Lecturer: Here is the problem. A GeSe selector film is modelled as a uniform dielectric with an assumed relative permittivity εᵣ = 10, containing traps at an assumed spacing s = 3 nm. Take two neighbouring traps, A at x = 0 and B at x = s. Each is a fixed point charge +q when empty, and one electron, of charge −q, is bound at A. Without B and without a field, its level would lie an assumed Eₜ = 0.6 eV below the conduction band edge. The film is d = 20 nm thick and the temperature is T = 300 K. A uniform field of magnitude F, produced by a voltage Fd, pushes the electron from A toward B. Use q = 1.602 × 10⁻¹⁹ C, ε₀ = 8.854 × 10⁻¹² C/(V m) and k = 8.617 × 10⁻⁵ eV/K, and write ε = εᵣε₀.

(a) Find the activation energy for escape from A toward B at zero field.
(b) Derive its weak-field and strong-field laws.
(c) Find the crossover field F₀ and the corresponding voltage.
(d) Find the barrier and the escape rate, relative to zero field, at F₁ = 0.01 V/nm, at F₀ and at F₂ = 0.25 V/nm.
(e) Find the spacing and permittivity that the two limiting laws would infer from the field dependence of that rate.

Student: Those data don't fix a rate until you say how the electron gets out.

Lecturer: We take three premises. First, the bound state is point-like and unpolarisable, so its energy follows the potential that B and the field produce at A. Second, the electron leaves by thermal activation, without tunnelling, at the rate w = ν exp(−Eₐ/kT), where the barrier Eₐ is at least several kT and ν is independent of the field. Third, no other charges act on it, apart from the screening contained in ε. We speak of a Poole law when ln w is linear in F, and of a Poole–Frenkel law when it is linear in √F.

Student: Then for (a) I define

g = q²/(4πε) = 0.144 eV nm,

and measure energies from the unperturbed band edge at x = 0. On the axis between the traps the potential energy of the electron is

U(x) = −g/x − g/(s − x) − qFx.   (1)

It has a maximum at some position xₘ. But the electron moves in three dimensions. Why can't it go around that maximum?

Lecturer: Every path from A to B crosses the plane x = xₘ. Within that plane the field term is constant, and leaving the axis increases the distance to both charges, which raises the energy. The maximum along the axis is therefore the lowest pass between the traps.

Student: At zero field symmetry puts it at xₘ = s/2, where each centre contributes −2g/s. The top of the barrier lies below the band edge by

Δ₀ = 4g/s = q²/(πεs) = 4 × (0.144 eV nm)/(3 nm) = 0.192 eV.   (2)

So the activation energy is Eₜ − Δ₀.

Lecturer: You have let B pull down the barrier and forgotten that it also pulls down the bound electron. By our first premise the level lies at −Eₜ − g/s, with g/s = 0.0480 eV. The field adds nothing to it, because qFx vanishes at A. Subtract the level from the top of the barrier:

Eₐ = Eₜ − L, with L = −U(xₘ) − g/s.   (3)

The net lowering at zero field is L(0) = 3g/s = 3Δ₀/4 = 0.144 eV. The answer to (a) is Eₐ = 0.456 eV.

Student: For (b) I need the maximum of (1) with the field on, and that condition is a quartic equation.

Lecturer: We can get both limits without solving it. Put u = x/s and measure the field in the unit that makes qFs equal to Δ₀:

F₀ = Δ₀/(qs) = q/(πεs²), f = F/F₀.   (4)

Maximising U means minimising −U, so (1) and (3) become

L/Δ₀ = minimum of h(u) over 0 < u < 1,
h(u) = 1/(4u) + u/[4(1 − u)] + fu.   (5)

The first term of h comes from A and the last from the field. The middle term is the contribution of B after the level shift has been subtracted, since 1/[4(1 − u)] − 1/4 = u/[4(1 − u)].

The second derivative, h″ = [1/u³ + 1/(1 − u)³]/2, is positive, and h diverges at both ends, so there is a single minimum. Setting h′ = 0 gives

f = [1/u² − 1/(1 − u)²]/4.   (6)

As f rises from zero, the root moves from u = 1/2 toward u = 0. The top of the barrier slides toward A.

Student: If it slides, I don't see how the lowering can be linear in F.

Lecturer: Put u = 1/2 − y and expand in y:

h = 1/(1 − 4y²) − 1/4 + f/2 − fy = 3/4 + f/2 + 4y² − fy + O(y⁴).

To leading order the minimum lies at y = f/8, where 4y² − fy = −f²/16. The displacement is of first order in the field, but its effect on the energy is of second order:

L/Δ₀ = 3/4 + f/2 − f²/16 + O(f⁴).

The quadratic term is f/8 times the linear one. Dropping it and restoring the units gives the Poole law,

L ≈ 3g/s + qFs/2.   (7)

The term qFs/2 is the work done by the field between A and the midpoint. Since (7) is Δ₀ times the value of h at u = 1/2, and the minimum cannot exceed that value, (7) is also an upper bound on L at every field.

Student: For strong fields I am supposed to recover the result for an isolated centre. I don't believe it. B is still there, and it still lowers the barrier top by at least g/s.

Lecturer: It lowers the level by g/s too, and as the top approaches A the two shifts cancel. To prove it, complete the square in the first and last terms of h:

h = √f + (1 − 2u√f)²/(4u) + u/[4(1 − u)].

The second term cannot be negative and the third is positive, so the minimum exceeds √f. For an upper bound choose u = 1/(2√f), which removes the square and lies inside the interval when f > 1/4. Then

√f < L/Δ₀ ≤ √f + 1/(8√f − 4).   (8)

The bounds close up as f grows, leaving the Poole–Frenkel law,

L ≈ Δ₀√f = 2√(gqF) = √(q³F/(πε)).   (9)

The spacing has dropped out. Deleting the term of B from h gives (9) directly, with the barrier top at x = s/(2√f) = √(g/(qF)), so (9) is the lowering for an isolated centre.

Student: Then (c) should be the field at which (7) and (9) are equal. But in units of Δ₀ their difference is

3/4 + f/2 − √f = (√f − 1)²/2 + 1/4,

which has no zero. The curves don't cross, so what entitles you to call F₀ a crossover?

Lecturer: Your identity shows that they come closest at f = 1, where they are parallel and Δ₀/4 apart. What changes there is the slope. Differentiate (5) with respect to f. The shift of the minimum contributes nothing, because h′ = 0 there, and what remains is d(L/Δ₀)/df = u, with u now the root of (6). In physical units,

dL/dF = qxₘ, and so d(ln w)/dF = qxₘ/(kT).   (10)

The slope of ln w measures the distance from the trap to the barrier top. The Poole law holds that distance at s/2, whereas the Poole–Frenkel law lets it shrink as √(g/(qF)). The two distances agree at F = 4g/(qs²), which is F₀.

Student: That compares two approximations with each other. I want to see the solution of (6) itself change character near F₀.

Lecturer: Then define the local exponent m = −d(ln xₘ)/d(ln F). It is 0 for a Poole law and 1/2 for a Poole–Frenkel law. From (6), df/du = −h″, so m = f/(uh″). With r = u/(1 − u), the ratio of the distances from the barrier top to A and to B, this becomes

m = (1 − r²)/[2(1 + r³)] = (1 − r)/[2(1 − r + r²)].   (11)

At zero field r = 1 and m = 0. At strong field r tends to 0 and m to 1/2. Now find the halfway point.

Student: Setting m = 1/4 gives r² + r − 1 = 0, whose positive root is r = (√5 − 1)/2. In terms of r, equation (6) reads f = (1 + r)²(1 − r²)/(4r²). At this root 1 − r² = r and 1 + r = 1/r, so

f = 1/(4r³) = (2 + √5)/4 = 1.06.

The exponent is halfway at 1.06 F₀, so I accept F₀ as the crossover scale. Its value is

F₀ = Δ₀/(qs) = (0.192 V)/(3 nm) = 0.0640 V/nm = 6.40 × 10⁵ V/cm,

and the voltage is F₀d = (0.0640 V/nm) × (20 nm) = 1.28 V. Is that the voltage at which the selector switches?

Lecturer: That does not follow. By (10), ln w has a positive, continuous slope at every field, so the rate passes through F₀ without a jump or a turning point. This voltage marks the change from one field law to the other.

For (d), solve (6) numerically, put the root into (5), and use

w/w(0) = exp{[L − L(0)]/kT}, with kT = 0.02585 eV.   (12)

Student: At F₀ I need 1/u² − 1/(1 − u)² = 4, which gives u = 0.3874 and xₘ = 1.16 nm. The three terms of h add up to

0.645 + 0.158 + 0.387 = 1.191.

Hence L = 1.191 × 0.192 eV = 0.229 eV and Eₐ = 0.371 eV. The rate has risen by the factor

exp(0.0846 eV / 0.02585 eV) = 26.4.

The same steps at the other two fields give:

At F₁: f = 0.156, xₘ = 1.44 nm, L = 0.159 eV, Eₐ = 0.441 eV, w/w(0) = 1.77.

At F₂: f = 3.91, xₘ = 0.720 nm, L = 0.395 eV, Eₐ = 0.205 eV, w/w(0) = 1.66 × 10⁴.

Couldn't I have saved the work by using one of the limiting laws?

Lecturer: Compare them with your values. An error δL in the lowering multiplies the rate by exp(δL/kT).

At F₁ the Poole law gives L = 0.159 eV, and its rate is too high by a factor of 1.01. The Poole–Frenkel law gives 0.0759 eV, and its rate is too low by a factor of 24.6.

At F₀ the Poole law gives 0.240 eV, with a rate too high by a factor of 1.55. The Poole–Frenkel law gives 0.192 eV, with a rate too low by a factor of 4.13.

At F₂ the Poole law gives 0.519 eV, with a rate too high by a factor of 120. The Poole–Frenkel law gives 0.379 eV, with a rate too low by a factor of 1.83.

Each of your values lies between the two laws, as the bounds require. The Poole law is the closer one at F₁ and the Poole–Frenkel law at F₂.

The field F runs up to F₂ in the plot, which compares the net lowering L from (5) with the two laws for s = 3 nm and εᵣ = 10. The full result leaves the Poole line at weak field and bends gradually toward the Poole–Frenkel curve, staying between them throughout. The two laws never cross, and they come closest at F₀, where they are parallel and Δ₀/4 = 0.0480 eV apart.

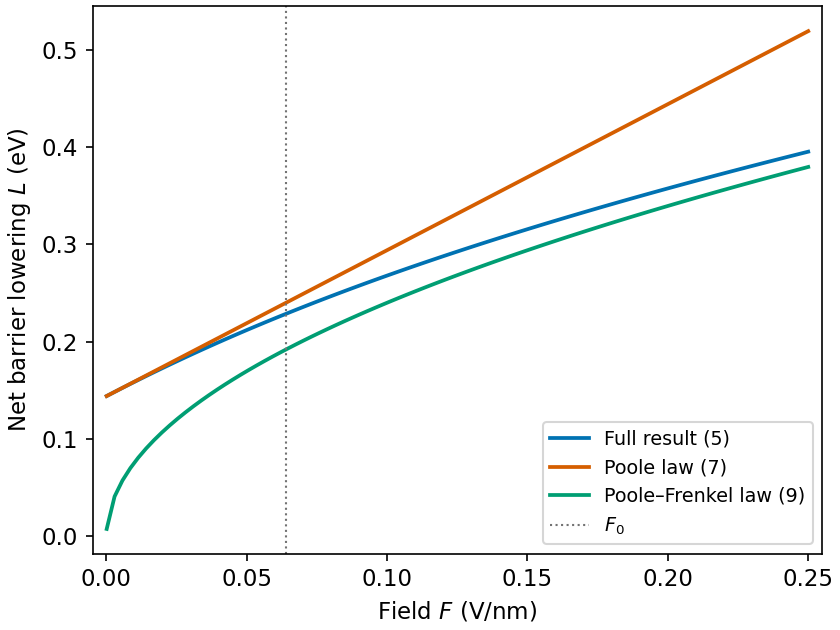

Student: A constant factor could be absorbed in ν, though. If I use nothing but slopes, as in (e), shouldn't I recover the right s and εᵣ?

Lecturer: The slopes are off as well. Reading the local slope with the Poole law means equating (10) to qs′/(2kT), where s′ is the apparent spacing. Reading it with the Poole–Frenkel law means equating d(ln w)/d√F = 2√F qxₘ/(kT) to 2√(g′q)/(kT), which gives an apparent g′ = qFxₘ². Since g is inversely proportional to the permittivity, and 4fu² = 1 − r² by (6),

s′ = 2xₘ, εᵣ′ = εᵣ/(4fu²) = εᵣ/(1 − r²).   (13)

For any F > 0 we have xₘ < s/2 and 0 < r < 1. The first reading therefore underestimates the spacing, and the second overestimates the permittivity.

Student: The apparent spacings are 2.88 nm at F₁, 2.32 nm at F₀ and 1.44 nm at F₂, against the model's 3 nm. The apparent permittivities at the same fields are 69.3, 16.7 and 11.1, against 10. So the spacing comes from the slope well below F₀, and the permittivity from the slope well above it. Can I raise the field as far as I like to improve the second?

Lecturer: Not within our premises, because the activated rate needs Eₐ to remain several kT, and at F₂ it is already down to 7.9 kT. For a point-like level, two unit charges aligned with a uniform field and escape over the barrier, the model gives a barrier top 0.192 eV below the band edge at zero field and a net lowering of 0.144 eV. A weak field adds qFs/2 to that lowering, and the total goes over to √(q³F/(πε)) through a gradual crossover around F₀ = q/(πεs²) = 0.0640 V/nm.